# The quartic well without sums over states

Dear colleague,

The spacing of the two lowest levels in a parabolic semiconductor well shifts when a small positive quartic term is added to the potential. The seven problems below turn that shift into a number, and a measured spacing back into the shape of the well. The main tool is the Bender–Wu recursion, which gives each order of the perturbation series by finite arithmetic.

The model is one conduction electron moving along the growth axis $X$, with a constant effective mass $m$ and the potential

$$V(X)=\tfrac12 m\omega^2X^2\left(1+\frac{X^2}{b^2}\right),\qquad b>0 .$$

The motion in the plane of the layers separates and is left out. At $X=b$ the quartic part of $V$ equals the quadratic part, so a large $b$ means a nearly parabolic well.

## Problem 1. One parameter instead of three

Write the Schrödinger equation of the well in units of length $\ell=\sqrt{\hbar/(m\omega)}$ and energy $\hbar\omega$. Which combination of $m$, $\omega$ and $b$ remains?

**Solution.** Put $X=\ell x$. The kinetic prefactor becomes $\hbar^2/(2m\ell^2)=\hbar\omega/2$, and the quadratic prefactor becomes $m\omega^2\ell^2/2=\hbar\omega/2$. The quartic term is

$$\frac{m\omega^2\ell^4}{2b^2}\,x^4=\hbar\omega\,\frac{\ell^2}{2b^2}\,x^4 .$$

After division by $\hbar\omega$ the equation reads

$$-\tfrac12\psi''+\tfrac12x^2\psi+\lambda x^4\psi=E\psi,\qquad \lambda=\frac{\ell^2}{2b^2}.$$

The one remaining parameter is $\lambda>0$. From here on $E$ is an energy in units of $\hbar\omega$, and primes are derivatives with respect to $x$.

## Problem 2. Strip off the Gaussian

For the ground state write

$$\psi=e^{-x^2/2}\sum_{n\ge0}\lambda^nB_n(x),\qquad E=\tfrac12+\sum_{k\ge1}E_k\lambda^k,\qquad B_0=1,$$

as formal power series in $\lambda$. Find the equation that $B_n$ obeys.

**Solution.** For $\psi=e^{-x^2/2}B$ two derivatives give

$$\psi''=e^{-x^2/2}\left[B''-2xB'+(x^2-1)B\right].$$

The terms $\pm\tfrac12x^2B$ cancel in the Schrödinger equation, which leaves

$$-\tfrac12B''+xB'+\lambda x^4B=\left(E-\tfrac12\right)B .$$

Collecting the power $\lambda^n$ for $n\ge1$ gives

$$LB_n=-x^4B_{n-1}+\sum_{k=1}^{n}E_kB_{n-k},\qquad L=-\tfrac12\frac{d^2}{dx^2}+x\frac{d}{dx}.$$

The right side holds functions of lower order and one new number, $E_n$, which multiplies $B_0=1$.

## Problem 3. The recursion

The potential is even, and so is the ground state. Normalise it by $\psi(0)=1$, so that $B_n(0)=0$ for $n\ge1$. Show that $B_n$ is a polynomial in $x^2$ of degree $2n$, find the recursion for its coefficients, and show that square integrability fixes $E_n$.

**Solution.** On an even power,

$$Lx^{2j}=2j\,x^{2j}-j(2j-1)\,x^{2j-2}.$$

So $L$ keeps the degree of an even polynomial that is not constant, and the factor $2j$ can be divided out for every $j\ge1$.

Suppose that $B_k$ has degree $2k$ in $x^2$ for all $k<n$. The source term $-x^4B_{n-1}$ then has degree $2+2(n-1)=2n$ in $x^2$, and the other source terms have lower degree. A polynomial of degree $2n$ can therefore match all powers $x^{2j}$ with $j\ge1$, from the top down. Since $B_0=1$ has degree 0, the claim follows by induction.

Now write

$$B_n=\sum_{j=0}^{2n}c(n,j)\,x^{2j},\qquad c(n,0)=\delta_{n0},$$

with $c(n,j)=0$ for $j<0$ and for $j>2n$. The coefficient of $x^{2j}$ in the equation for $B_n$ gives, for $n\ge1$,

$$\boxed{\,2j\,c(n,j)=(j+1)(2j+1)\,c(n,j+1)-c(n-1,j-2)+\sum_{k=1}^{n}E_k\,c(n-k,j)\,}$$

At $j=0$ the left side vanishes, $c(n-1,-2)=0$, and the sum reduces to its term $k=n$. Hence

$$\boxed{\,E_n=-c(n,1)\,}$$

For $j\ge1$ the term $k=n$ drops out because $c(0,j)=0$. The energy $E_n$ is thus not needed until all coefficients of order $n$ are known.

It remains to exclude other values of $E_n$. Keep the lower orders and change $E_n$ by $\delta$. The change $D$ of the even function $B_n$ obeys $LD=\delta$, or

$$\left(e^{-x^2}D'\right)'=-2\delta\,e^{-x^2}\quad\Rightarrow\quad D'=-2\delta\,e^{x^2}\int_0^xe^{-t^2}dt .$$

For $\delta\ne0$ this grows like $e^{x^2}$, so $e^{-x^2/2}D$ is not square integrable. For $\delta=0$, $D$ is a constant, and the condition $B_n(0)=0$ makes it zero. The polynomial solution and its $E_n$ are therefore unique.

## Problem 4. Two orders by hand, and the sum they replace

Find $E_1$ and $E_2$ from the recursion. Then obtain $E_2$ from the usual sum over excited states.

**Solution.** For $n=1$ start at the top, $j=2$:

$$4c(1,2)=-c(0,0)=-1\;\Rightarrow\;c(1,2)=-\tfrac14,$$

$$2c(1,1)=6c(1,2)\;\Rightarrow\;c(1,1)=-\tfrac34,\qquad E_1=\tfrac34 .$$

For $n=2$ start at $j=4$:

$$8c(2,4)=-c(1,2)\;\Rightarrow\;c(2,4)=\tfrac1{32},$$

$$6c(2,3)=28c(2,4)-c(1,1)\;\Rightarrow\;c(2,3)=\tfrac{13}{48},$$

$$4c(2,2)=15c(2,3)+E_1c(1,2)\;\Rightarrow\;c(2,2)=\tfrac{31}{32},$$

$$2c(2,1)=6c(2,2)+E_1c(1,1)\;\Rightarrow\;c(2,1)=\tfrac{21}8 .$$

Hence $E_2=-\tfrac{21}8$.

For the sum over states, let $|k\rangle$ be the normalised oscillator states, with energies $k+\tfrac12$. The function $x^4e^{-x^2/2}$ is a combination of the states 0, 2 and 4, so two terms survive. Integration with the Hermite polynomials $H_2$ and $H_4$ gives

$$\langle2|x^4|0\rangle=\frac3{\sqrt2},\qquad \langle4|x^4|0\rangle=\sqrt{\tfrac32},$$

$$E_2=-\frac{9/2}{2}-\frac{3/2}{4}=-\frac{21}8 .$$

The two routes agree.

## Problem 5. Up to fourth order, with a check

Continue to $E_4$. Then check $E_4$ by a formula that does not contain $B_4$.

**Solution.** The recursion runs from $j=6$ down to 1 for $n=3$, and from $j=8$ down to 1 for $n=4$. The first steps are $12c(3,6)=-c(2,4)$ and $16c(4,8)=-c(3,6)$. The coefficients, rounded for print, are:

| $j$ | $c(3,j)$ | $c(4,j)$ |
|---|---|---|
| 8 | 0 | 1.6276 × 10⁻⁴ |
| 7 | 0 | 0.0045573 |
| 6 | −0.0026042 | 0.064996 |
| 5 | −0.044271 | 0.63737 |
| 4 | −0.36719 | 4.4897 |
| 3 | −2.1172 | 24.038 |
| 2 | −7.5938 | 86.781 |
| 1 | −20.812 | 241.29 |

The last row, with its sign reversed, gives $E_3$ and $E_4$. In exact fractions,

$$E=\frac12+\frac34\lambda-\frac{21}8\lambda^2+\frac{333}{16}\lambda^3-\frac{30885}{128}\lambda^4+O(\lambda^5).$$

For the check, define the Gaussian average

$$\langle f\rangle=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}e^{-x^2}f(x)\,dx .$$

Since $e^{-x^2}LB=-\tfrac12\left(e^{-x^2}B'\right)'$, the average of $LB$ vanishes for every polynomial $B$. Averaging the equation for $B_n$ gives

$$E_n=\langle x^4B_{n-1}\rangle-\sum_{k=1}^{n-1}E_k\langle B_{n-k}\rangle .$$

For $n=4$ the right side needs $B_1$, $B_2$ and $B_3$. Numerical integration returns −241.2891, and the recursion gives −241.2891.

## Problem 6. The level above, and the spacing

An absorption line measures a difference of levels. Adapt the recursion to the first excited state and find the level spacing up to $\lambda^3$.

**Solution.** This state is odd and starts from $xe^{-x^2/2}$ with energy $\tfrac32$. Write

$$\psi=x\,e^{-x^2/2}\sum_{n\ge0}\lambda^n\sum_{j=0}^{2n}d(n,j)\,x^{2j},\qquad d(n,0)=\delta_{n0},$$

and let $F_k$ be its energy coefficients. Put $B=xD$ in the equation of Problem 2 and divide by $x$:

$$-\tfrac12D''-\frac{D'}x+xD'+\lambda x^4D=\left(E-\tfrac32\right)D .$$

The new term $-D'/x$ adds $2(j+1)$ to the factor $(j+1)(2j+1)$. Therefore

$$2j\,d(n,j)=(j+1)(2j+3)\,d(n,j+1)-d(n-1,j-2)+\sum_{k=1}^{n}F_k\,d(n-k,j),$$

and the line $j=0$ gives $F_n=-3d(n,1)$.

A change of $F_n$ by $\delta$ would now give

$$D'=-2\delta\,\frac{e^{x^2}}{x^2}\int_0^xt^2e^{-t^2}dt ,$$

which again spoils square integrability. So $F_n$ is unique too.

The first order gives $d(1,2)=-\tfrac14$ and $d(1,1)=-\tfrac54$, so $F_1=\tfrac{15}4$. The second order gives, from $j=4$ down to 1,

$$d(2,j)=\tfrac1{32},\;\tfrac{19}{48},\;\tfrac{59}{32},\;\tfrac{55}8 ,$$

so $F_2=-\frac{165}{8}$. The third order gives:

| $j$ | 6 | 5 | 4 | 3 | 2 | 1 |
|---|---|---|---|---|---|---|
| $d(3,j)$ | −0.0026042 | −0.059896 | −0.62760 | −4.6641 | −21.469 | −81.562 |

so $F_3=\frac{3915}{16}$. Subtracting the ground-state series gives the spacing $\Delta$:

$$\frac{\Delta}{\hbar\omega}=1+3\lambda-18\lambda^2+\frac{1791}{8}\lambda^3+O(\lambda^4).$$

## Problem 7. The graded well

(a) Take an assumed effective mass of 0.07 free-electron masses, an assumed $\hbar\omega$ of 30 meV and an assumed $b$ of 60 nm. Find the ground-state energy and the level spacing.

(b) Suppose that a second well has the same $m$ and $\omega$ but an unknown $b$, and that its spacing reads 30.40 meV, a made-up reading. Find its $b$.

**Solution to (a).** The oscillator length follows from $\ell^2=\hbar^2/(m\,\hbar\omega)$ and is 6.02 nm. Problem 1 then gives $\lambda$ = 0.005040. The successive corrections are:

| Power of $\lambda$ | Ground state (meV) | Spacing (meV) |
|---|---|---|
| 1 | 0.113 | 0.454 |
| 2 | −0.00200 | −0.0137 |
| 3 | 7.99 × 10⁻⁵ | 8.60 × 10⁻⁴ |
| 4 | −4.67 × 10⁻⁶ | not computed |

In both columns each entry is smaller in magnitude than the one above it. The sums are a ground-state energy of 15.1115 meV, measured from the bottom of the well, and a spacing of 30.441 meV.

Shrinking terms do not by themselves bound the remainder, so compare with a diagonalisation. In the oscillator basis, $x^4$ has the elements

$$\langle n|x^4|n\rangle=\tfrac34(2n^2+2n+1),$$

$$\langle n|x^4|n+2\rangle=\tfrac12(2n+3)\sqrt{(n+1)(n+2)},$$

$$\langle n|x^4|n+4\rangle=\tfrac14\sqrt{(n+1)(n+2)(n+3)(n+4)},$$

together with their transposes; all others vanish. The matrix of the Hamiltonian in the lowest 40 states has a lowest eigenvalue that agrees with the fourth-order sum to within one part in $10^7$. Its first spacing agrees with the third-order sum to within one part in $10^5$.

**Solution to (b).** Define the measured quantity

$$y=\frac13\left(\frac{\Delta}{\hbar\omega}-1\right)=\lambda-6\lambda^2+\frac{597}{8}\lambda^3+O(\lambda^4).$$

Insert $\lambda=y+\alpha y^2+\beta y^3$ and require that the powers $y^2$ and $y^3$ cancel. The square gives $\alpha-6=0$. The cube gives

$$\beta-12\alpha+\frac{597}{8}=0 .$$

Hence $\alpha=6$ and $\beta=-\tfrac{21}8$, so that

$$\lambda=y+6y^2-\frac{21}8y^3+O(y^4),\qquad b=\frac{\ell}{\sqrt{2\lambda}} .$$

The reading gives $y$ = 0.004444 and $\lambda$ = 0.004563, and therefore $b$ = 63.1 nm. Stopping at $\lambda=y$ would give 63.9 nm, which is too large because the positive term $6y^2$ is then missing from $\lambda$. Diagonalising the same 40-state matrix at the inferred $\lambda$ returns the reading to within one part in $10^5$.

$b$ is varied in the plot of the level spacing $\Delta$, with the mass held at 0.07 free-electron masses and $\hbar\omega$ at 30 meV. The third-order curve meets the reading of 30.40 meV at $b$ = 63.1 nm. The first-order curve lies higher and meets it only at 63.9 nm.

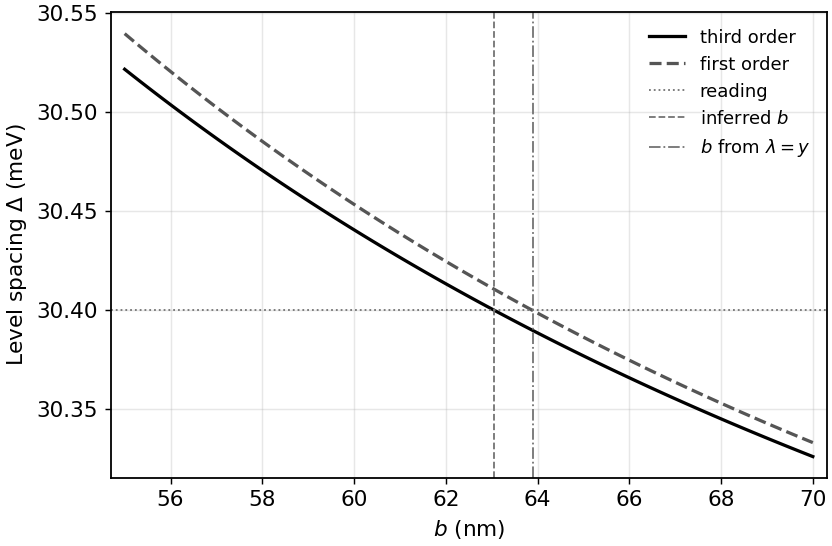

These lengths belong to the model well, with its assumed mass and curvature. With $m$ and $\omega$ fixed independently, one measured spacing determines $b$.